# Motz–Wise correction to the reactive wall flux

A surface that consumes molecules draws a net flux out of the gas, and a gas with a net flux has no isotropic velocity distribution. More molecules move towards the wall than an isotropic gas of the same density would send. This page derives the wall velocity $k_s$ that follows when the extra arrivals are counted:

$$k_s=\frac{s}{1-s/2}\,\frac{\bar v}{4},\qquad J=k_s\,n_w .$$

Here $s$ is the reactive sticking probability, $\bar v$ the mean thermal speed, $J$ the net flux into the wall and $n_w$ the gas density that the continuum solution has at the wall.

## 1. Conventions and premises

The wall is the plane $z=0$ and the gas fills $z>0$. Molecules with $c_z<0$ move towards the wall. The flux $J$ counts molecules per area and time and is positive **towards the wall**.

| Symbol | Meaning |
|---|---|
| $f(z,\mathbf c)$ | velocity distribution of the reactive species, with $\int f\,d^3c=n$ |
| $m$, $T$ | molecular mass, common temperature of gas and wall |
| $a=\sqrt{k_BT/m}$ | thermal width of one velocity component |
| $\nu$ | collision rate of a reactive molecule with the carrier gas |
| $\Gamma_-$, $\Gamma_+$ | one-way fluxes towards and away from the wall, both positive |
| $D$ | diffusion coefficient of the reactive species in the carrier gas |

The premises are:

1. **Dilute species.** The reactive molecules collide with the carrier gas and not with each other. The carrier gas is at rest and has the uniform temperature $T$.
2. **Simple collisions.** Each molecule collides at the constant rate $\nu$. After a collision its velocity follows the Maxwellian at $T$, whatever it was before.
3. **Steady state and a linear profile.** Near the wall $n(z)$ has a constant slope $n'$, and no gas-phase reaction makes or removes the species there.
4. **Constant sticking probability.** A fraction $s$ of the arriving molecules is consumed, independent of their velocity and of $n$. The rest returns to the gas, and the surface emits no further molecules of the species.
5. **Closure.** The molecules that arrive at the wall have the velocity distribution of the bulk solution, continued to $z=0$.

Premise 5 is the assumption specific to the Motz–Wise correction. Section 6 shows what it leaves unsatisfied.

## 2. Velocity distribution in a gas with a density gradient

The Maxwellian, normalised to one, is

$$M(\mathbf c)=\frac{1}{(2\pi a^2)^{3/2}}\,e^{-c^2/2a^2}.$$

By premise 2, collisions remove molecules from a velocity element at the rate $\nu f$ and supply them at the rate $\nu nM$. In steady state this difference balances the transport along $z$:

$$c_z\frac{\partial f}{\partial z}=\nu\,(nM-f).$$

For a linear density profile the equation has the solution

$$f=M\left[n(z)-\frac{c_z}{\nu}\,n'\right].$$

To verify it, insert it on both sides. Since $n'$ is constant, the left side is $c_zMn'$. On the right, $nM-f=Mc_zn'/\nu$, and multiplication by $\nu$ gives $c_zMn'$ as well. The term with $c_z$ is odd and integrates to zero over all velocities, so the density of this $f$ is $n(z)$, as required.

The sign has a direct meaning. With consumption at the wall, $n'>0$. Molecules with $c_z<0$ come from larger $z$, where the density is higher, and the bracket exceeds $n$ for them. Molecules with $c_z>0$ come from the depleted side, and the bracket is smaller than $n$.

The net flux towards the wall follows from $f$. The isotropic term contributes nothing, because $c_zM$ is odd:

$$J=-\int c_z f\,d^3c=\frac{n'}{\nu}\int c_z^2M\,d^3c=\frac{a^2}{\nu}\,n'.$$

This is Fick's law, $J=Dn'$, with

$$D=\frac{a^2}{\nu}=\frac{k_BT}{m\nu}.$$

The gradient can therefore be replaced by the flux, $n'/\nu=J/a^2$, and

$$f=M\left[n-\frac{J\,c_z}{a^2}\right].$$

## 3. One-way fluxes

Integration over the two tangential velocity components leaves the one-dimensional Gaussian

$$g(u)=\frac{1}{\sqrt{2\pi}\,a}\,e^{-u^2/2a^2}.$$

Two half-range integrals are needed. The first uses $\int_0^\infty u\,e^{-u^2/2a^2}du=a^2$:

$$\int_0^\infty u\,g\,du=\frac{a}{\sqrt{2\pi}}.$$

The second is half of the variance $a^2$, because its integrand is even:

$$\int_0^\infty u^2 g\,du=\frac{a^2}{2}.$$

The first integral can be written with the mean thermal speed. From $\int_0^\infty c^3e^{-c^2/2a^2}dc=2a^4$,

$$\bar v=\int_0^\infty 4\pi c^3M\,dc=\frac{8\pi a^4}{(2\pi a^2)^{3/2}}=\sqrt{\frac{8}{\pi}}\,a=\sqrt{\frac{8k_BT}{\pi m}}.$$

Hence $a/\sqrt{2\pi}=\bar v/4$.

For molecules moving towards the wall set $u=-c_z>0$. Their bracket is $n+Ju/a^2$, and

$$\Gamma_-=\int_0^\infty u\,g\left[n+\frac{Ju}{a^2}\right]du=\frac{n\bar v}{4}+\frac{J}{2}.$$

For molecules moving away set $u=c_z>0$. The sign of the second term changes:

$$\Gamma_+=\frac{n\bar v}{4}-\frac{J}{2}.$$

The difference is $\Gamma_--\Gamma_+=J$, as it must be. Half of the net flux appears as a surplus of arrivals and half as a deficit of departures.

### The factor one half does not depend on the collision model

Let the bulk distribution be $f=nM+f_1$, where $f_1$ is any function that is odd in $c_z$. The Maxwellian carries no net flux, so

$$J=-\int c_zf_1\,d^3c.$$

The product $c_zf_1$ is even in $c_z$. The half-spaces $c_z<0$ and $c_z>0$ therefore contribute equally, and each contributes $J/2$. The one-way fluxes above hold for every such $f_1$. Premise 2 may be replaced by this weaker condition on the bulk distribution.

## 4. Balance at the wall

By premise 4 the net flux equals the consumed part of the arrivals:

$$J=s\,\Gamma_- .$$

By premise 5, $\Gamma_-$ is the bulk expression at $z=0$, with $n=n_w$:

$$J=s\left(\frac{n_w\bar v}{4}+\frac{J}{2}\right).$$

The flux stands on both sides. Collecting it on the left gives

$$J\left(1-\frac{s}{2}\right)=s\,\frac{n_w\bar v}{4},$$

and division by $1-s/2$, which is positive for $0\le s\le1$, gives the result:

$$\boxed{\,J=k_sn_w,\qquad k_s=\frac{s}{1-s/2}\,\frac{\bar v}{4}\,}$$

As a boundary condition for the continuum equation it reads

$$D\left.\frac{dn}{dz}\right|_{z=0}=k_s\,n(0).$$

The same result follows from the departing molecules. A fraction $1-s$ of the arrivals returns, so $\Gamma_+=(1-s)\Gamma_-$. Since $\Gamma_+=\Gamma_--J$, this is again $J=s\Gamma_-$.

## 5. Comparison with the uncorrected wall velocity

If the arrivals are taken from an isotropic Maxwellian of density $n_w$, then $\Gamma_-=n_w\bar v/4$ and the wall velocity is

$$k_0=\frac{s\bar v}{4}.$$

This choice contradicts itself for $s>0$: an isotropic distribution has $J=0$, while the wall balance demands $J=k_0n_w>0$. The contradiction can be removed step by step. Start from $J^{(0)}=k_0n_w$, insert this flux into $\Gamma_-$, and repeat:

$$J^{(i+1)}=s\left(\frac{n_w\bar v}{4}+\frac{J^{(i)}}{2}\right)=k_0n_w+\frac{s}{2}J^{(i)}.$$

Each step adds one term of a geometric series with ratio $s/2$, whose sum is

$$k_s=k_0\left(1+\frac{s}{2}+\frac{s^2}{4}+\dots\right)=\frac{k_0}{1-s/2}.$$

The relative correction is

$$\frac{k_s}{k_0}-1=\frac{s}{2-s}.$$

It starts as $s/2$ for small $s$ and rises to 1 at $s=1$. There the corrected wall velocity is $\bar v/2$, twice the uncorrected $\bar v/4$.

The relation can be inverted to obtain $s$ from a known wall velocity. From $k_s(1-s/2)=s\bar v/4$,

$$s=\frac{4k_s}{\bar v+2k_s}.$$

## 6. What the closure leaves unsatisfied

Suppose the returning molecules leave the wall with a Maxwellian at $T$. Their distribution for $c_z>0$ is then

$$f_{\text{wall}}=M\,\frac{4(1-s)\Gamma_-}{\bar v}.$$

The bulk solution, with $J=k_sn_w$ inserted, has for the same velocities

$$f_{\text{bulk}}=n_wM\left[1-\frac{k_sc_z}{a^2}\right].$$

Both carry the same flux $\Gamma_+$. As functions of $c_z$ they differ for $s>0$: the factor of $M$ is constant in the first and falls with $c_z$ in the second. The closure thus matches the flux at the wall and not the full distribution. The boxed formula is the result of this flux match, and $n_w$ is the continued bulk density.

The bulk distribution also shows where the linear form loses its meaning. It becomes negative for $c_z$ above

$$c_*=\frac{a^2}{k_s}=\frac{\pi(2-s)}{4s}\,\bar v,$$

where $a^2=\pi\bar v^2/8$ was used. For $s\to0$ this limit moves to infinity. At $s=1$ it is $\pi\bar v/4$, which is below the mean speed. The vanishing departing flux at $s=1$ then arises because a positive part at low $c_z$ cancels a negative part at high $c_z$. The derivation is thus consistent with a small distortion for $s\ll1$, and its value at $s=1$ is an extrapolation of the linear form.

## 7. Two extensions

### Several reaction channels

Let arriving molecules be consumed in channels $i$ with probabilities $s_i$ and total $s=\sum_is_i$. The net flux is fixed by the total, so $J=s\Gamma_-$ and

$$\Gamma_-=\frac{1}{1-s/2}\,\frac{n_w\bar v}{4}.$$

Channel $i$ consumes $s_i\Gamma_-$, and its wall velocity is

$$k_i=\frac{s_i}{1-s/2}\,\frac{\bar v}{4}.$$

The denominator contains the **total** $s$. Putting $s_i$ there instead makes every nonzero $k_i$ too small when at least two channels have $s_i>0$, because then $s_i<s$.

### Emission from the surface

Now drop the last part of premise 4 and let the surface emit the species at a rate $E$ per area that does not depend on the gas. The balance is $J=s\Gamma_--E$. Let $n_{eq}$ be the density at which the net flux vanishes. There $\Gamma_-=n_{eq}\bar v/4$, so $E=s\,n_{eq}\bar v/4$. Inserting this,

$$J\left(1-\frac{s}{2}\right)=\frac{s\bar v}{4}(n_w-n_{eq}),\qquad J=k_s(n_w-n_{eq}).$$

The same $k_s$ multiplies the density difference.

## 8. Mass balance across a diffusion layer

The wall density follows from the balance of transport through the gas and consumption at the wall. Take a layer of thickness $\delta$ with uniform $D$, no convection towards the wall and no gas-phase reaction. At its outer edge the density is held at $n_b$. The layer is many mean free paths thick, and the bulk solution is used across all of it. In steady state the flux is the same at each height, so the profile is linear:

$$J=D\,\frac{n_b-n_w}{\delta}=k_sn_w.$$

Solving for the wall density and then for the flux gives

$$n_w=\frac{n_b}{1+k_s\delta/D},\qquad J=\frac{n_b}{\delta/D+1/k_s}.$$

The denominator is a sum of two resistances. The wall resistance is

$$\frac1{k_s}=\frac{4}{\bar v}\left(\frac1s-\frac12\right)=\frac{4}{s\bar v}-\frac{2}{\bar v}.$$

The correction therefore subtracts the resistance $2/\bar v$, which does not depend on $s$. Let $J_0$ be the flux computed with $k_0$, for the same $n_b$, $\delta$ and $D$. Then

$$\frac{J}{J_0}-1=\frac{\delta/D+4/(s\bar v)}{\delta/D+1/k_s}-1=\frac{2/\bar v}{\delta/D+1/k_s}=\frac{2J}{\bar v\,n_b}.$$

Since $J=k_sn_w$ and $2k_s/\bar v=s/(2-s)$, this equals

$$\frac{J}{J_0}-1=\frac{s}{2-s}\,\frac{n_w}{n_b}.$$

With a finite layer $n_w<n_b$, so the flux changes by a smaller fraction than the wall velocity does. The diffusion layer takes up part of the correction by lowering $n_w$.

The thickness condition can be checked with the mean free path of the collision model, $\ell=\bar v/\nu$. With $\nu=a^2/D$ and $a^2=\pi\bar v^2/8$,

$$\ell=\frac{8D}{\pi\bar v}.$$

## 9. Numerical illustration: CH₃ on a growing carbon film

Consider CH₃ radicals of mass 15.035 amu at a common gas and surface temperature of 1100 K, with $s=$ 0.01. The layer is a model with these assumed parameters: $D=$ 300 cm²/s, $\delta=$ 1 cm and an outer radical density $n_b=$ 10¹³ cm⁻³. Each consumed radical is assumed to leave one carbon atom in a film with an assumed density of 10²³ atoms per cm³.

**Speed and layer.** The mean thermal speed is $\bar v=$ 1245 m/s. The mean free path of the model is $\ell=$ 61.4 µm, less than one hundredth of $\delta$.

**Wall velocity, density and flux.** The formulas of sections 4, 5 and 8 give:

| Quantity | Uncorrected | Motz–Wise |
|---|---|---|
| wall velocity (cm/s) | 311.15 | 312.71 |
| wall density (cm⁻³) | 4.9088 × 10¹² | 4.8962 × 10¹² |
| flux (cm⁻² s⁻¹) | 1.5274 × 10¹⁵ | 1.5311 × 10¹⁵ |

**Size of the correction.** The wall velocity rises by 0.503 percent, which is $s/(2-s)$. The flux rises by 0.246 percent, because the wall density falls at the same time. The linear distribution stays positive up to $c_*=$ 156 $\bar v$.

How much of the wall-velocity correction reaches the flux as $s$ grows? The plot shows the relative increases of both for CH₃ at 1100 K with $D=$ 300 cm²/s, the flux for the layer of 1 cm and for one of 0.1 cm. The wall velocity doubles at $s=1$, whereas the increase of the flux levels off and reaches only 0.48 percent for the thicker layer and 4.6 percent for the thinner one.

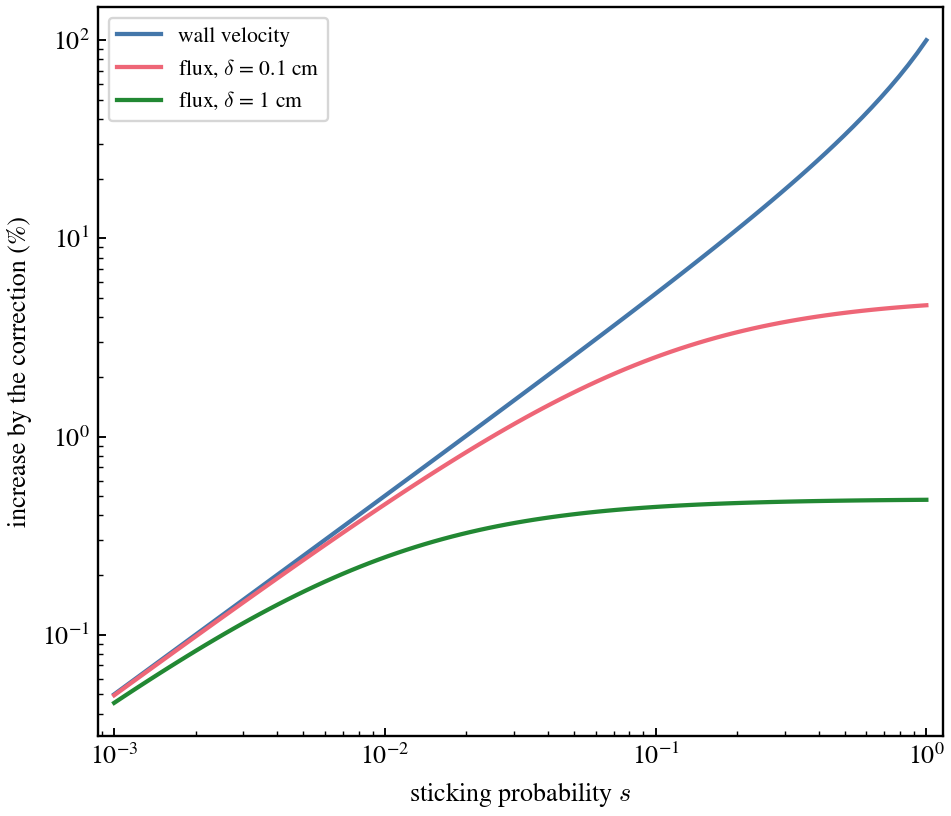

**Growth rate.** Dividing the corrected flux by the atomic density of the film gives 0.153 nm/s for this model layer.